Problem: read disturb in a six-transistor SRAM cell

A model cell runs at VDD = 5 V. During a read, the wordline and both bitlines are held at VDD. Node L stores the low level and node H the high level. The n-channel driver connects L to ground, and the n-channel access transistor connects L to its bitline. The other half of the cell is identical.

All n-channel devices have the threshold VT = 0.8 V, independent of source voltage. They follow the square law without channel-length modulation and carry no current when the gate-source voltage is at or below VT. The p-channel pull-ups are off at zero gate-source voltage. The strength of a device is β = μCox(W/L), with mobility μ, gate capacitance per area Cox, channel width W and length L. The cell ratio is r = βD/βA = 3, driver to access. The access strength is assumed to be βA = 0.1 mA/V².

Find:
(a) the steady voltage ΔV of node L during the read,
(b) the current through the two devices,
(c) the cell ratio above which ΔV stays below VT.

Solution

Step 1. Operating regions. Take node H at VDD, to be confirmed in step 4, and write U = VDD − VT = 4.20 V.

The driver has gate voltage VDD and drain voltage ΔV. For ΔV < U it is in the linear region:

ID = βD(U·ΔV − ΔV²/2)

The access transistor has gate and drain at VDD and its source at ΔV. Its overdrive, U − ΔV, is smaller than its drain-source voltage, VDD − ΔV, so it is saturated:

IA = (βA/2)(U − ΔV)²

The pull-up at L has its gate and source at VDD and is off.

Step 2. Current balance. In steady state IA = ID. Multiplying by 2/βA gives

(U − ΔV)² = r(2U·ΔV − ΔV²) = r[U² − (U − ΔV)²]

Collecting the squares gives (1 + r)(U − ΔV)² = rU². The access transistor conducts, so U − ΔV is positive and the positive root applies:

ΔV = (VDD − VT)[1 − √(r/(1 + r))]

Step 3. Numbers for (a) and (b).

ΔV = (5 V − 0.8 V)[1 − √(3/(1 + 3))]
= 4.20 V × 0.134
= 0.563 V

IA = ½ × 0.1 mA/V² × (4.20 V − 0.563 V)² = 0.661 mA

The driver expression gives the same current, 0.661 mA. The strength βA sets this current but cancels from ΔV.

Step 4. Node H. The driver at H has its gate at ΔV. Since 0.563 V < 0.8 V, it is off. The access transistor and the pull-up at H each have both channel ends at VDD and carry no current. Node H at VDD is therefore consistent with the solution.

Step 5. Cell ratio for (c). Setting ΔV = VT in the current balance gives the boundary value

r₀ = (U − VT)²/[VT(2U − VT)]
= (3.40 V)²/[0.8 V × 7.60 V]
= 1.90

Because r/(1 + r) = 1 − 1/(1 + r) grows with r, ΔV falls as r rises. Every r > r₀ thus keeps ΔV below VT and the driver at H off.

The plot below shows ΔV against the cell ratio for VDD = 5 V and VT = 0.8 V, with node H taken at VDD throughout. The curve falls ever more slowly as r rises and crosses the threshold at r₀ = 1.90. To the left of the crossing ΔV exceeds VT, so the driver at H would turn on and the assumption about node H no longer holds.

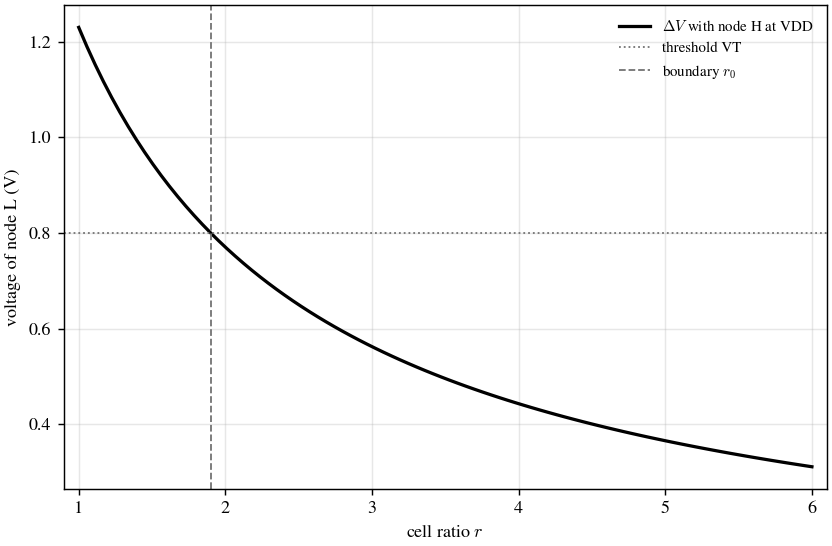

Answers: (a) ΔV = 0.563 V; (b) 0.661 mA; (c) r > 1.90.